# Sideways sweep of a clamped semicircular wire loop

## Problem 1. What the wire carries

*A round wire forms a semicircle of radius $R$ in the $xy$ plane, with both feet clamped. A uniform force $w$ per unit length pushes it along $z$. Find the bending moment and the torque at each point, up to one unknown constant.*

**Lecturer:** First the premises. The wire is slender, linear elastic, stress-free before loading, and deflects little. We count bending and twisting and leave out shear deformation. Let $\theta$ run from the apex, with the feet at $\theta=\pm\pi/2$:

$$\mathbf r=R(\sin\theta,\cos\theta,0),\quad \mathbf t=(\cos\theta,-\sin\theta,0),\quad \mathbf n=(\sin\theta,\cos\theta,0).$$

Here $\mathbf t$ is the tangent and $\mathbf n$ points radially outward. Let $\mathbf m(\theta)$ be the moment that the wire at larger angles exerts on the wire at smaller angles. Its component $M=\mathbf m\cdot\mathbf n$ bends the wire out of its plane, and $T=\mathbf m\cdot\mathbf t$ twists it.

**Student:** Two clamps give me six reactions each. How can one constant be enough?

**Lecturer:** Use the two mirror planes. Reflection in the loop's plane reverses the load, so in a linear theory it must reverse every internal force and moment. The in-plane forces and the moment about $z$ keep their sign under that reflection, so they vanish.

The other mirror, $x\to-x$, leaves the load unchanged. Cut at the apex. The lateral force that the right half exerts on the left must equal the one that the left exerts on the right. By action and reaction it must also be its opposite, so it is zero.

**Student:** Then the same argument kills the apex moments.

**Lecturer:** It kills one of them. A moment is an axial vector, so this mirror keeps $m_x$ and reverses $m_y$. Action and reaction reverses both. Hence $m_x=0$ at the apex, which is the torque, while $m_y=M_0$ is left free. That is our one constant.

Now balance moments on the piece from $0$ to $\theta$, taken about its end at $\theta$:

$$\mathbf m(\theta)=M_0\,\hat{\mathbf y}-\int_0^\theta[\mathbf r(\varphi)-\mathbf r(\theta)]\times w\hat{\mathbf z}\,R\,d\varphi .$$

Since $(a,b,0)\times\hat{\mathbf z}=(b,-a,0)$, the components are

$$m_x=-wR^2(\sin\theta-\theta\cos\theta),\qquad m_y=M_0-wR^2(\theta\sin\theta-1+\cos\theta).$$

Project onto $\mathbf n$ and $\mathbf t$, and write $C=M_0+wR^2$:

$$\boxed{M=C\cos\theta-wR^2,\qquad T=wR^2\,\theta-C\sin\theta}$$

These hold for $0\le\theta\le\pi/2$. The other half follows by symmetry.

## Problem 2. The moment at the apex

*Find $C$ from the clamps. Let $EI$ be the bending stiffness and $GJ$ the torsional stiffness.*

**Student:** Statics has run out, so the answer must depend on how stiff the wire is in bending compared with twisting.

**Lecturer:** Let's see whether it does. Let $\boldsymbol\psi(\theta)$ be the small rotation of the cross-section. A slice of length $R\,d\theta$ adds

$$d\boldsymbol\psi=R\left(\frac{M}{EI}\,\mathbf n+\frac{T}{GJ}\,\mathbf t\right)d\theta .$$

The clamp sets $\boldsymbol\psi(\pi/2)=0$. What do you know about the rotation at the apex?

**Student:** By symmetry it should be zero.

**Lecturer:** One component is. With shear deformation left out, the centreline obeys $d\mathbf u/ds=\boldsymbol\psi\times\mathbf t$, where $s=R\theta$. The lateral displacement $v=u_z$ therefore has slope

$$\frac{dv}{ds}=-\boldsymbol\psi\cdot\mathbf n .$$

Symmetry makes $v$ even in $\theta$, so its slope vanishes at the apex, where $\mathbf n=\hat{\mathbf y}$. That gives $\psi_y(0)=0$. The rotation about the tangent, $\psi_x(0)$, is even under the mirror and remains free: the apex may roll.

With $\hat{\mathbf y}\cdot\mathbf n=\cos\theta$ and $\hat{\mathbf y}\cdot\mathbf t=-\sin\theta$, the condition reads

$$\int_0^{\pi/2}\left(\frac{M\cos\theta}{EI}-\frac{T\sin\theta}{GJ}\right)d\theta=0 .$$

**Student:** I'll do the integrals. Both $\cos^2\theta$ and $\sin^2\theta$ integrate to $\pi/4$, and both $\cos\theta$ and $\theta\sin\theta$ integrate to 1. So

$$\left(\frac{\pi C}{4}-wR^2\right)\left(\frac1{EI}+\frac1{GJ}\right)=0 .$$

The stiffnesses sit in a common factor!

**Lecturer:** That factor is positive, so the first bracket must vanish:

$$\boxed{C=\frac{4}{\pi}\,wR^2,\qquad M_0=\left(\frac4\pi-1\right)wR^2}$$

For this shape and this load, the moments do not depend on the ratio $EI/GJ$. The displacement still does, as the next problem shows.

Where along the wire do bending and twisting act most strongly? The plot shows $M$ and $T$ in units of $wR^2$ from the apex to the foot at $\theta=\pi/2$, with the value of $C$ just found. The bending moment changes sign at $\theta=$ 0.667 rad, where the torque has its interior extremum, and both are largest in size at the foot.

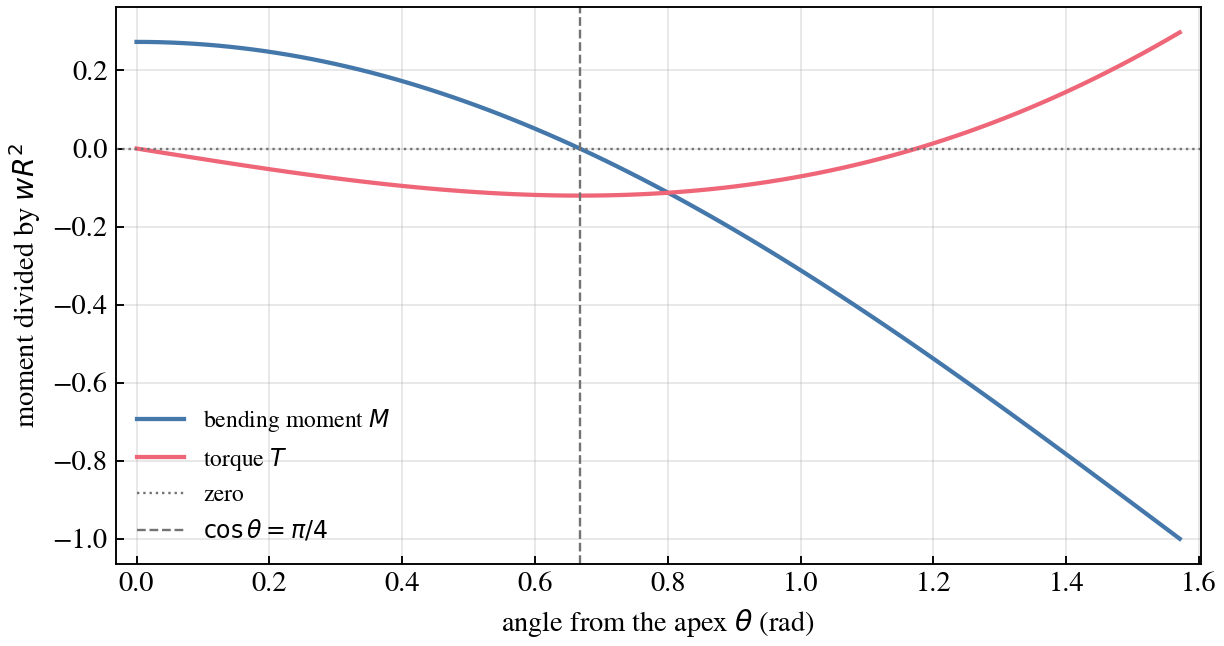

## Problem 3. The apex sweep

*Find the lateral displacement $\delta=v(0)$ of the apex.*

**Lecturer:** Start at the fixed foot and walk towards the apex. Because $\theta$ decreases along the way, each slice turns the apex side by $-d\boldsymbol\psi$ relative to the foot side. A turn at $\theta$ moves the apex by the turn crossed with the arm $\mathbf r(0)-\mathbf r(\theta)$:

$$\delta=-\int_{\theta=0}^{\pi/2}\hat{\mathbf z}\cdot\{d\boldsymbol\psi\times[\mathbf r(0)-\mathbf r(\theta)]\}.$$

The arm is $R(-\sin\theta,\,1-\cos\theta,\,0)$. The $z$ component of $\mathbf n$ crossed with it is $R\sin\theta$. For $\mathbf t$ it is $-R(1-\cos\theta)$. Therefore

$$\delta=R^2\int_0^{\pi/2}\left[-\frac{M\sin\theta}{EI}+\frac{T(1-\cos\theta)}{GJ}\right]d\theta .$$

**Student:** The minus sign in front of the bending term worries me. Does bending pull the apex back against the load?

**Lecturer:** Evaluate it before judging the sign. $M$ itself changes sign between apex and foot:

$$-\int_0^{\pi/2}M\sin\theta\,d\theta=wR^2-\frac C2=wR^2\left(1-\frac2\pi\right),$$

which is positive. Bending moves the apex along the load.

**Student:** For the twist I need $\int\theta\,d\theta=\pi^2/8$, $\int\theta\cos\theta\,d\theta=\pi/2-1$, $\int\sin\theta\,d\theta=1$ and $\int\sin\theta\cos\theta\,d\theta=1/2$. That gives

$$\int_0^{\pi/2}T(1-\cos\theta)\,d\theta=wR^2\left(\frac{\pi^2}{8}-\frac\pi2+1\right)-\frac C2 .$$

**Lecturer:** Insert $C$ and collect:

$$\boxed{\delta=wR^4\left[\frac{a}{EI}+\frac{b}{GJ}\right],\quad a=1-\frac2\pi,\quad b=\frac{\pi^2}{8}-\frac\pi2+1-\frac2\pi}$$

The coefficients are $a=$ 0.363 and $b=$ 0.0263.

## Problem 4. A second route

*Confirm the sweep by solving for the slope along the whole loop, without lever arms.*

**Student:** Good, because $b$ is a small difference of larger terms. One wrong lever arm would ruin it.

**Lecturer:** Write $\boldsymbol\psi=\psi_n\mathbf n+\psi_t\mathbf t$. Since $d\mathbf n/d\theta=\mathbf t$ and $d\mathbf t/d\theta=-\mathbf n$, the rotation law splits into

$$\psi_n'-\psi_t=\frac{RM}{EI},\qquad \psi_t'+\psi_n=\frac{RT}{GJ}.$$

Differentiate the first equation and add the second:

$$\psi_n''+\psi_n=R\left(\frac{M'}{EI}+\frac{T}{GJ}\right).$$

With $C=4wR^2/\pi$, the solution that is odd in $\theta$ and vanishes at $\pi/2$ is

$$\psi_n=wR^3\left[\frac{\theta}{GJ}+\frac2\pi\left(\frac1{EI}+\frac1{GJ}\right)\theta\cos\theta-\frac{\pi}{2GJ}\sin\theta\right].$$

**Student:** The clamp also demands $\psi_t=0$ at the foot. You haven't used that.

**Lecturer:** Check it. From the first equation $\psi_t=\psi_n'-RM/EI$. At the foot $\psi_n'=-wR^3/EI$ and $M=-wR^2$, so $\psi_t=0$. The clamp is satisfied.

The slope law gives $dv/d\theta=-R\psi_n$, and $v=0$ at the foot. Hence

$$\delta=R\int_0^{\pi/2}\psi_n\,d\theta=wR^4\left[\left(1-\frac2\pi\right)\left(\frac1{EI}+\frac1{GJ}\right)+\frac{1}{GJ}\left(\frac{\pi^2}8-\frac\pi2\right)\right].$$

**Student:** Gathering the $1/GJ$ terms gives $b$ again. I withdraw the complaint about lever arms.

## Problem 5. A round, isotropic wire

*Express the sweep through the wire diameter $d$, the shear modulus $G$ and the bulk modulus $K$.*

**Lecturer:** For a solid circular section

$$I=\frac{\pi d^4}{64},\qquad J=2I .$$

For an isotropic solid, Young's modulus obeys $1/E=G^{-1}/3+K^{-1}/9$. Substitute both:

$$\boxed{\delta=\frac{64\,wR^4}{\pi d^4}\left[\frac1G\left(\frac a3+\frac b2\right)+\frac{1}{K}\,\frac{a}{9}\right]}$$

**Student:** So if I make the wire 10 percent thinner, I get about 10 percent more sweep?

**Lecturer:** No. At fixed $w$, $R$ and moduli, $\delta\propto d^{-4}$. A diameter reduced by 10 percent multiplies the sweep by 1.52.

## Problem 6. A silver-alloy loop at fine pitch

*A silver-alloy wire of diameter 18 µm forms a semicircular loop. Assume a radius of 0.4 mm, a lateral load of 0.2 N/m and a centre-to-centre pitch of 40 µm. The neighbouring loop has the same shape and is assumed to stay still. Find the apex sweep and the gap left at the apex.*

**Student:** Which alloy? You can't look up a modulus without a composition.

**Lecturer:** So we define a model wire. We assume that it has the elastic constants of pure silver and consists of many randomly oriented, well-bonded grains. The room-temperature values compiled by Blaschke are $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa. The results belong to this model.

For cubic grains the bulk modulus of the aggregate is

$$K=\frac{C_{11}+2C_{12}}3,$$

which is 104 GPa. The Voigt and Reuss averages bound the shear modulus from above and below:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

As the model's working value we take Hill's mean, $G_H=(G_V+G_R)/2$. The boxed formula of Problem 5 then gives:

| Average | $G$ (GPa) | Apex sweep $\delta$ (µm) |
|---|---|---|
| Voigt | 33.7 | 4.34 |
| Hill | 29.6 | 4.90 |
| Reuss | 25.4 | 5.64 |

**Student:** Why should I believe that the true sweep of the model lies between the outer rows?

**Lecturer:** Because $K$ is fixed and $\delta$ falls as $G$ rises. Bounds on $G$ therefore become bounds on $\delta$, in reverse order.

**Student:** And the twist? With $b$ so small, I'd drop it.

**Lecturer:** With Hill's mean it supplies 9.02 percent of the sweep. Keep it.

At the apex the slope is zero, so the two wires face each other squarely there. The gap left is

$$g=p-d-\delta .$$

With Hill's mean, $g=$ 17.1 µm, down from 22 µm before loading.

**Student:** Then I can scale the load up until the gap closes. That needs 0.898 N/m.

**Lecturer:** First check that the wire is still elastic at that load. $M$ falls steadily from $(4/\pi-1)wR^2$ at the apex to $-wR^2$ at the foot, so $|M|$ is largest at the foot. The torque has an interior extremum where $\cos\theta=\pi/4$. Its size there is 0.121 $wR^2$, against 0.298 $wR^2$ at the foot. Both moments thus peak at the foot.

On the surface of a round wire, bending gives the normal stress $32|M|/(\pi d^3)$ and twisting gives the shear stress $16|T|/(\pi d^3)$. The largest von Mises stress from these two is

$$\sigma=\frac{32\,wR^2}{\pi d^3}\sqrt{1+\frac34\left(\frac\pi2-\frac4\pi\right)^2}.$$

At the stated load this is 57.7 MPa. Assume an elastic limit of 150 MPa. Since $\sigma\propto w$, the foot reaches that limit at 0.520 N/m.

**Student:** That is below my closing load. Could a softer choice of $G$ rescue it?

**Lecturer:** The softest allowed choice is the Reuss value, and it puts the closing load at 0.780 N/m, still above the elastic limit. In this model the foot yields before the gap closes, so your closing load lies outside the premises of the formula. The largest sweep the formula may report, with Hill's mean, is 12.7 µm.

At the stated load of 0.2 N/m the stress is below the limit, and the answer stands: the apex moves sideways by 4.90 µm and leaves a gap of 17.1 µm.